# Coherence revivals from a discrete illuminator source

## Statement

Let a source consist of $N$ identical spots whose centres lie on a square grid of pitch $q$. Source coordinates $\boldsymbol\sigma$ are direction sines at wafer scale divided by the numerical aperture NA. All source elements, within a spot and between spots, are mutually incoherent. The light is quasi-monochromatic with vacuum wavelength $\lambda$, treated as scalar, and each element illuminates the mask with a uniform plane wave.

Wafer-scale positions $\mathbf r$ are mask positions divided by the reduction ratio $R$. The normalised mutual intensity at separation $\mathbf r=(x,y)$ is then

$$\mu(\mathbf r)=D(\mathbf r)\,e^{2\pi i\,\boldsymbol\sigma_0\cdot\mathbf r/(qP)}\,A(\mathbf r),\qquad P=\frac{\lambda}{q\,\mathrm{NA}} .$$

Here $\boldsymbol\sigma_0$ is the offset of the grid, $D$ is the Fourier transform of one spot's intensity with $D(0)=1$, and $A$ has period $P$ along each axis. For every pair of integers $\mathbf m$,

$$\mu(P\mathbf m)=D(P\mathbf m)\,e^{2\pi i\,\boldsymbol\sigma_0\cdot\mathbf m/q}.$$

Replicas of the central coherence peak are therefore centred at multiples of $P$. At its centre, each replica carries the factor $D(P\mathbf m)$, with $|D|\le1$, and the phase factor $e^{2\pi i\,\boldsymbol\sigma_0\cdot\mathbf m/q}$ of the grid offset. On the mask itself the spacing is $RP$.

## Smallest square model

Take a $2\times2$ block, the smallest square block with more than one spot per axis. Its centres are $(\pm q/2,\pm q/2)$, and each spot is a uniform square of edge $w=fq$ with $0<f\le1$. With $u=x/P$, $v=y/P$ and $\operatorname{sinc}t=\sin(\pi t)/(\pi t)$,

$$\mu=\cos(\pi u)\cos(\pi v)\,\operatorname{sinc}(fu)\operatorname{sinc}(fv).$$

Point spots are the limit $f\to0$, where $\mu=\cos(\pi u)\cos(\pi v)$. Then $|\mu|=1$ exactly when $u$ and $v$ are both integers, so coherence revives completely.

**Numbers.** For $q$ = 0.1, NA = 0.85 and an assumed wavelength of 193 nm representing ArF light, $P$ = 2271 nm. With an assumed reduction ratio of 4, the spacing on the mask is 9.08 µm. The last column uses an assumed spot edge $w$ = 0.04; both columns are for $y=0$.

| $x/P$ | $x$ (nm) | $\mu$, point spots | $\mu$, square spots |
|---|---:|---:|---:|
| 0 | 0 | 1 | 1 |
| 1/4 | 568 | 0.707 | 0.696 |
| 1/2 | 1135 | 0 | 0 |
| 1 | 2271 | −1 | −0.757 |
| 5/4 | 2838 | −0.707 | −0.450 |
| 2 | 4541 | 1 | 0.234 |

At the diagonal separation $(P,P)$ the two signs cancel: $\mu=1$ for point spots and 0.573 for the square spots.

## Proof

**General source.** Write $S(\boldsymbol\sigma)$ for the source intensity. An element at $\boldsymbol\sigma$ produces a field proportional to $e^{2\pi i\,\mathrm{NA}\,\boldsymbol\sigma\cdot\mathbf r/\lambda}$. Cross terms between different elements average to zero, so with $\mathbf r=\mathbf r_1-\mathbf r_2$

$$\mu(\mathbf r)=\frac{\int S(\boldsymbol\sigma)\,e^{2\pi i\,\mathrm{NA}\,\boldsymbol\sigma\cdot\mathbf r/\lambda}\,d^2\sigma}{\int S(\boldsymbol\sigma)\,d^2\sigma}.$$

Let $s(\boldsymbol\tau)$ be the intensity of one spot about its centre, and let the centres be $\boldsymbol\sigma_0+q\mathbf n_j$ with integer pairs $\mathbf n_j$. Substituting $\boldsymbol\sigma=\boldsymbol\sigma_0+q\mathbf n_j+\boldsymbol\tau$ separates the integral into the stated factors, with

$$D(\mathbf r)=\frac{\int s(\boldsymbol\tau)e^{2\pi i\,\mathrm{NA}\,\boldsymbol\tau\cdot\mathbf r/\lambda}d^2\tau}{\int s(\boldsymbol\tau)\,d^2\tau},\qquad A(\mathbf r)=\frac1N\sum_{j=1}^{N}e^{2\pi i\,\mathbf n_j\cdot\mathbf r/P}.$$

A shift $\mathbf r\to\mathbf r+P\mathbf m$ multiplies each term of $A$ by $e^{2\pi i\,\mathbf n_j\cdot\mathbf m}=1$. Hence $A$ is periodic and $A(P\mathbf m)=A(0)=1$, which gives the revival formula. Because $s\ge0$, the triangle inequality gives $|D|\le1$.

**Four spots.** Along one axis, the two centres contribute $\tfrac12(e^{i\pi u}+e^{-i\pi u})=\cos\pi u$. The uniform spot contributes

$$\frac1w\int_{-w/2}^{w/2}e^{2\pi i\tau u/q}\,d\tau=\operatorname{sinc}(fu).$$

The other axis gives the same factors in $v$, and their product is the closed form.

## Comparison with the general statement

**Phase.** The block has $\boldsymbol\sigma_0=(-q/2,-q/2)$ and $\mathbf n_j\in\{0,1\}^2$. The offset's phase factor at $P\mathbf m$ is thus $(-1)^{m_x+m_y}$, in agreement with the cosines. A grid with a point on the axis can be given $\boldsymbol\sigma_0=0$. The offset then contributes a factor 1 at every revival, so $\mu(P\mathbf m)=D(P\mathbf m)$.

**Centre and maximum.** Damping moves the maximum of $|\mu|$ away from the replica centre. Along $x$, near $u=1$, the maximum satisfies

$$-\pi\tan(\pi u)+\pi f\cot(\pi fu)-\frac1u=0 .$$

At $u=1$ the left side is $\pi f\cot(\pi f)-1$, which is negative for $0<f<1$, so $|\mu|$ is already falling there. For the square spots above, the maximum lies at $x$ = 0.945 $P$, where $|\mu|$ = 0.769.

**Filled cells.** For $f=1$ the four squares join into one uniform square of edge $2q$, and

$$\mu=\operatorname{sinc}(2u)\operatorname{sinc}(2v).$$

This vanishes at $(P,0)$, where four point spots with the same centres give $|\mu|=1$. When a point grid stands in for this filled source, the revival at $P$ is thus produced by the discretisation. Halving $q$ doubles $P$ and moves the replica centres to twice the separation.

The normalised mutual intensity $\mu$ of the $2\times2$ block is plotted against $x/P$ at $y=0$, for point spots, for square spots with $f$ = 0.4 and for filled cells with $f=1$. At $x=P$ the point spots revive completely in magnitude and the square spots only in part, while the filled source has a zero.

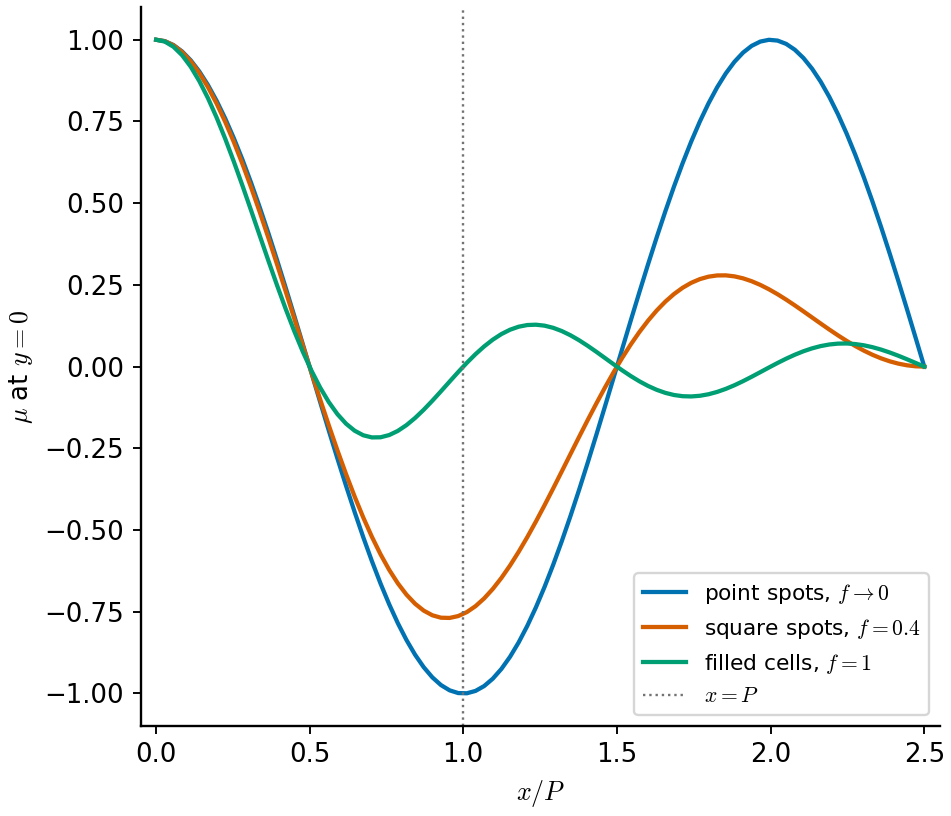

